\section*{Lenth's pseudo standard error: calibration and breakdown}

Lenth's pseudo standard error (PSE) estimates the noise of factorial contrasts from the contrasts themselves. This page derives its large-sample calibration for null contrasts. It then works through an analysis that applies the calibration to a list in which more than half of the effects are active.

\subsection*{Conventions}

A model PECVD experiment varies five factors at two levels each: RF power, pressure, substrate temperature, silane flow and ammonia flow. The full factorial has 32 runs, and the response is film thickness. Run errors are independent and normal, with mean zero and a common standard deviation $\sigma$.

Each of the 31 contrasts $c_j$ is the mean response of the 16 runs with sign $+$ in its column, minus the mean of the 16 runs with sign $-$. A contrast is \emph{null} if its true effect is zero and \emph{active} otherwise. The standard deviation of a contrast is $s$.

Write $H$ for the $32\times32$ matrix of signs, including the column of ones. Its columns are orthogonal, $H^{\mathsf T}H=32\,I$. A contrast is its column times the response vector, divided by 16, so the covariance matrix of the contrasts is $\sigma^2\,32\,I/16^2=(\sigma^2/8)\,I$. Hence
\begin{equation}
s=\frac{\sigma}{\sqrt8}. \label{eq:s}
\end{equation}
The contrasts are jointly normal and uncorrelated, and therefore independent.

The median of an even number of values is the mean of the two middle ones. Lenth's estimate takes two steps:
\begin{equation}
s_0=\tfrac32\,\mathrm{median}_j\,|c_j|,\qquad
\mathrm{PSE}=\tfrac32\,\mathrm{median}\bigl\{|c_j|:\ |c_j|<\tfrac52 s_0\bigr\}. \label{eq:def}
\end{equation}

\subsection*{Calibration when every contrast is null}

Let the number $m$ of independent null contrasts grow without bound. The scaled magnitude $|c|/s$ has the half-normal distribution function
\begin{equation}
F(x)=\sqrt{\frac2\pi}\int_0^x e^{-u^2/2}\,du=\mathrm{erf}\!\left(\frac{x}{\sqrt2}\right). \label{eq:F}
\end{equation}
$F$ is continuous and strictly increasing, so the sample median of $|c|/s$ converges in probability to the root $q$ of $F(q)=\tfrac12$. This root is $q=$ 0.6745, and
\begin{equation}
\frac{s_0}{s}\ \to\ k_0=\tfrac32\,q .
\end{equation}
The value is $k_0=$ 1.012.

The trimming limit therefore converges to $\tfrac52k_0s$, which is 2.529 times $s$. A fraction $F(\tfrac52k_0)$ of the contrasts survives, and the trimmed fraction is 1.14\%. By the Glivenko--Cantelli theorem the empirical distribution function converges uniformly to $F$. The distribution of the survivors then converges to $F(x)/F(\tfrac52k_0)$ for $x$ below the limit. Its median $q_1$ satisfies
\begin{equation}
F(q_1)=\tfrac12\,F\!\left(\tfrac52k_0\right),\qquad
\frac{\mathrm{PSE}}{s}\ \to\ k_1=\tfrac32\,q_1 . \label{eq:k1}
\end{equation}
The roots are $q_1=$ 0.6655 and $k_1=$ 0.9983. Trimming removes large values, which lowers the median, so $k_1<k_0$.

The premises are independent normal contrasts, a common $s$, true effects all equal to zero, and $m\to\infty$.

\subsection*{The list of contrasts}

The magnitudes below are made-up readings in nm, in ascending order. They are constructed so that the 13 smallest belong to null effects and the 18 largest to active ones. The analyst in the next section does not know this.

\begin{center}
\begin{tabular}{lrrrrrrrr}
Ranks & \multicolumn{8}{c}{$|c|$ (nm)}\\
\hline
1--8 & 0.03 & 0.08 & 0.14 & 0.19 & 0.25 & 0.32 & 0.38 & 0.45\\
9--16 & 0.53 & 0.63 & 0.74 & 0.89 & 1.08 & 3.00 & 3.40 & 3.90\\
17--24 & 4.30 & 4.60 & 4.90 & 5.20 & 5.50 & 5.90 & 6.20 & 6.60\\
25--31 & 7.00 & 7.30 & 7.70 & 8.10 & 8.60 & 9.20 & 10.10 &
\end{tabular}
\end{center}

Write $d_r$ for the magnitude of rank $r$. A contrast is \emph{flagged} if its magnitude exceeds twice the standard deviation in use. With the true $s$, a null contrast is flagged with probability $1-F(2)$, which is 4.55\%.

\subsection*{Wrong attempt (its answer is wrong)}

\textbf{Everything in this section up to the next heading belongs to the faulty analysis.}

The median of 31 magnitudes is the one of rank 16, $d_{16}=$ 3.90 nm. The first estimate is
\begin{equation}
s_0=\tfrac32\,d_{16},
\end{equation}
or 5.85 nm. The trimming limit $\tfrac52s_0$ is 14.6 nm. The largest magnitude is 10.10 nm, so nothing is trimmed and $\mathrm{PSE}=s_0$.

The median resists active effects, so the null calibration applies:
\begin{equation}
\hat s=\frac{\mathrm{PSE}}{k_1}. \label{eq:wrong}
\end{equation}
This gives $\hat s=$ 5.86 nm. The flagging threshold $2\hat s$ is 11.7 nm, and no contrast reaches it.

\textbf{Wrong answer:} the contrast noise is 5.86 nm, and none of the 31 effects is active.

\subsection*{The symptom}

Two checks contradict this answer.

\textbf{Run-to-run noise.} Repeated runs of one recipe measure $\sigma$ without using any contrast. The model's run standard deviation has the assumed value $\sigma=$ 1.6 nm. Equation \eqref{eq:s} turns it into $s=$ 0.566 nm. Conversely, the claimed $\hat s$ would require a run standard deviation of $\sqrt8\,\hat s$, which is 16.6 nm. The same noise cannot have both values.

\textbf{Crowding near zero.} Suppose all 31 contrasts were null with standard deviation $\hat s$. Each would then fall below $\hat s/4$ with probability $F(\tfrac14)$, and the expected number below that mark would be 6.12. The list has 13 there. The binomial probability of 13 or more is 0.39\%. The small contrasts are too many and too small for the claimed noise.

The crowding check compares the number of listed contrasts up to a magnitude $t$ with the number expected if all were null with the claimed $\hat s=$ 5.86 nm. Near the median the points lie close to the curve, but at the mark $\hat s/4=$ 1.47 nm the list has already climbed far above it. A wide gap without contrasts follows, where the expected number keeps rising.

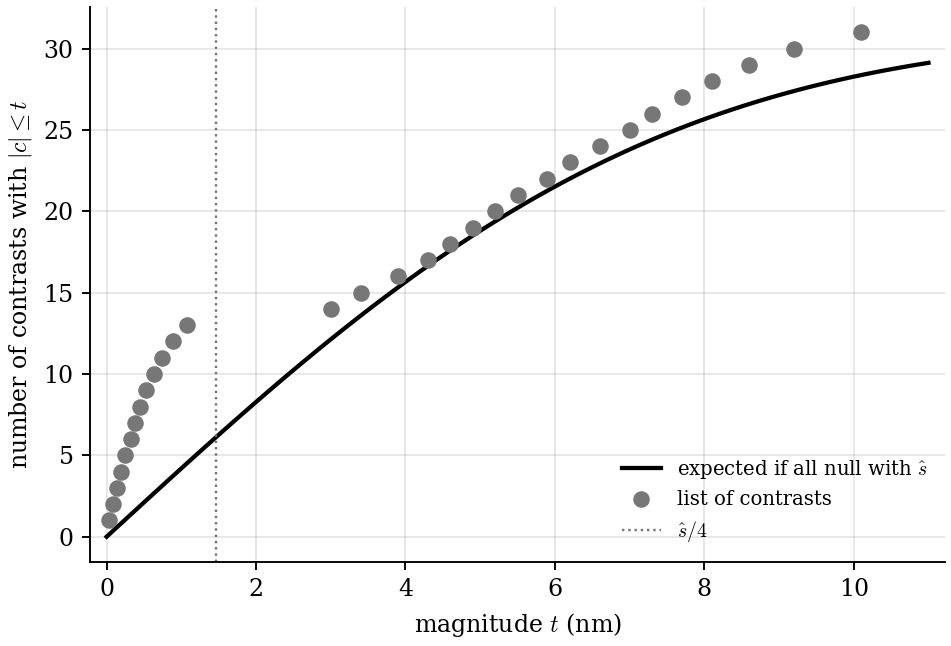

\subsection*{The faulty line}

The faulty line is equation \eqref{eq:wrong}. The arithmetic before it follows the definition \eqref{eq:def} correctly. Dividing by $k_1$, however, turns PSE into an estimate of $s$ on the premise that the median comes from the null distribution $F$. Here rank 16 lies among the 18 active contrasts. The quantity $\tfrac32d_{16}$ therefore measures the size of an active effect.

The sentence before that line hides the slip. It applies the null calibration without a check that the median comes from a null contrast.

\subsection*{Mended derivation}

\textbf{Large samples with active effects.} Let a fraction $a$ of the contrasts be active, and let $G$ be the distribution function of their observed magnitudes. As an idealization, take these magnitudes to be at least $b>0$, so that $G(t)=0$ for $t<b$. The null contrasts keep the distribution $F$. A magnitude drawn from the whole list then has the distribution function
\begin{equation}
P(|c|\le t)=(1-a)\,F(t/s)+a\,G(t). \label{eq:mix}
\end{equation}

\emph{Case $a<\tfrac12$.} Define $q_a$ by
\begin{equation}
F(q_a)=\frac{1}{2(1-a)} . \label{eq:qa}
\end{equation}
If $b>q_as$, the median of the whole list is $q_as$, and the trimming limit is $\tfrac52\cdot\tfrac32\,q_as=\tfrac{15}4q_as$. If the stronger condition
\begin{equation}
b>\tfrac{15}{4}\,q_a\,s \label{eq:cond}
\end{equation}
holds, trimming removes every active contrast. The survivors are null, and
\begin{equation}
\frac{\mathrm{PSE}}{s}\ \to\ \tfrac32\,x_a,\qquad F(x_a)=\tfrac12\,F\!\left(\tfrac{15}4q_a\right). \label{eq:xa}
\end{equation}
For $a=0$ this is equation \eqref{eq:k1}. As $a$ grows, $q_a$ grows and $F(\tfrac{15}4q_a)$ rises towards 1. The calibration factor therefore stays between $k_1$ and $k_0$.

\begin{center}
\begin{tabular}{cccc}
$a$ & $q_a$ & $b/s$ must exceed & limit of $\mathrm{PSE}/s$\\
\hline
0 & 0.674 & --- & 0.9983\\
1/4 & 0.967 & 3.63 & 1.011\\
2/5 & 1.38 & 5.19 & 1.012\\
9/20 & 1.69 & 6.34 & 1.012
\end{tabular}
\end{center}

The cost appears in the third column. As $a\to\tfrac12$, the right side of \eqref{eq:qa} tends to 1 and $q_a$ grows without bound. For any fixed $b/s$, condition \eqref{eq:cond} then fails once $a$ is close enough to $\tfrac12$.

\emph{Case $a\ge\tfrac12$.} For every finite $t$ the null term satisfies $(1-a)F(t/s)<\tfrac12$. Equation \eqref{eq:mix} can reach $\tfrac12$ only where $G(t)>0$, so every median is at least $b$. In the limit
\begin{equation}
s_0\ \ge\ \tfrac32\,b ,
\end{equation}
whatever the value of $s$. If $s$ shrinks while $b$ stays fixed, the ratio $s_0/s$ grows without bound.

\textbf{A counting rule for a finite list.} Suppose $n_0$ contrasts are null and each is smaller than every active one. Let $r$ contrasts survive trimming. They are the $r$ smallest, and counting to their middle gives three cases:
\begin{itemize}
\item $r<2n_0$: PSE is computed from null contrasts.
\item $r=2n_0$: PSE averages the largest null and the smallest active magnitude, times $\tfrac32$.
\item $r>2n_0$: PSE is computed from active contrasts.
\end{itemize}
The same rule with $r=31$ describes $s_0$. It is set by active contrasts as soon as $n_0\le15$, that is, with 16 or more active effects.

In the present list $n_0=13$ and $r=31$, and $31>26$. PSE comes from an active contrast. Setting all 13 null magnitudes to zero would leave it unchanged.

\textbf{The noise from the runs.} Since the contrasts do not supply $s$ through PSE here, it is taken from the repeated runs by equation \eqref{eq:s}:
\begin{equation}
s=\frac{\sigma}{\sqrt8},\qquad \text{threshold}=2s .
\end{equation}
This gives $s=$ 0.566 nm and a threshold of 1.13 nm. The magnitude of rank 13 is 1.08 nm and lies below it. The magnitude of rank 14 is 3.00 nm and lies above it.

\textbf{Corrected answer:} the contrast noise is 0.566 nm, and 18 of the 31 effects are flagged as active. These are the 18 that the list was constructed with.

If all 31 effects were null, the expected number of flags at this threshold would be 1.41.

\subsection*{Size of the error}

With $\mathrm{PSE}=\tfrac32d_{16}$ and $k_1=\tfrac32q_1$, the factors $\tfrac32$ cancel:
\begin{equation}
\frac{\hat s}{s}=\frac{d_{16}/s}{q_1}. \label{eq:err}
\end{equation}
The numerator is 6.89, where the calibration expects a value near $q_1=$ 0.666. The consequences for the 31 contrasts are:
\begin{itemize}
\item The contrast standard deviation is overstated by a factor of 10.4, and its variance by a factor of 107.
\item The flagging threshold rises from 1.13 nm to 11.7 nm.
\item All 18 active effects are missed.
\end{itemize}
These figures belong to the model, through the assumed $\sigma$ and the made-up readings.

\subsection*{Two variations}

\textbf{Larger top effects.} Triple the six largest magnitudes and leave the rest alone. Rank 16 does not change, so the trimming limit stays at 14.6 nm. The six tripled values now start at 21.9 nm and are all trimmed. This leaves $r=25$, which is less than $2n_0=26$, so PSE comes from a null contrast. That contrast has rank 13 and is the largest null. PSE becomes 1.62 nm, which is still 2.86 times $s$. A null contrast in the middle of the survivors is therefore not enough for calibration. It must also sit near the middle of the null contrasts.

\textbf{Just under half active.} Take 15 active and 16 null contrasts, with every active magnitude above every null one and below the trimming limit. Then $r=31$, and rank 16 is the largest null magnitude $M$, so $\mathrm{PSE}=\tfrac32M$. For 16 independent null contrasts
\begin{equation}
P(M\le xs)=F(x)^{16}.
\end{equation}
The median of $M$ is 2.03 times $s$, and $\tfrac32$ times this is 3.04 times $s$. The estimate is already far above its calibrated value $k_1s$, although one more null than active contrast is present.

\subsection*{Before dividing PSE by $k_1$}

\begin{enumerate}
\item Obtain $\sigma$ from repeated runs and compute $s=\sigma/\sqrt8$ for a 32-run two-level design.
\item Count the contrasts below $2s$ as a working value of $n_0$, and count the survivors $r$ of Lenth's trimming.
\item If $r\ge2n_0$, PSE is computed from at least one magnitude that is not below $2s$. Discard the PSE and use $s$ from the runs.
\item If $r<2n_0$, compare the rank of the middle survivor with the middle rank of the $n_0$ small contrasts. The closer it lies to rank $n_0$, the closer PSE is to $\tfrac32$ times the largest magnitude below $2s$.
\end{enumerate}
For the list above, step 2 gives $n_0=13$ and $r=31$, and step 3 rejects the PSE before equation \eqref{eq:wrong} is written.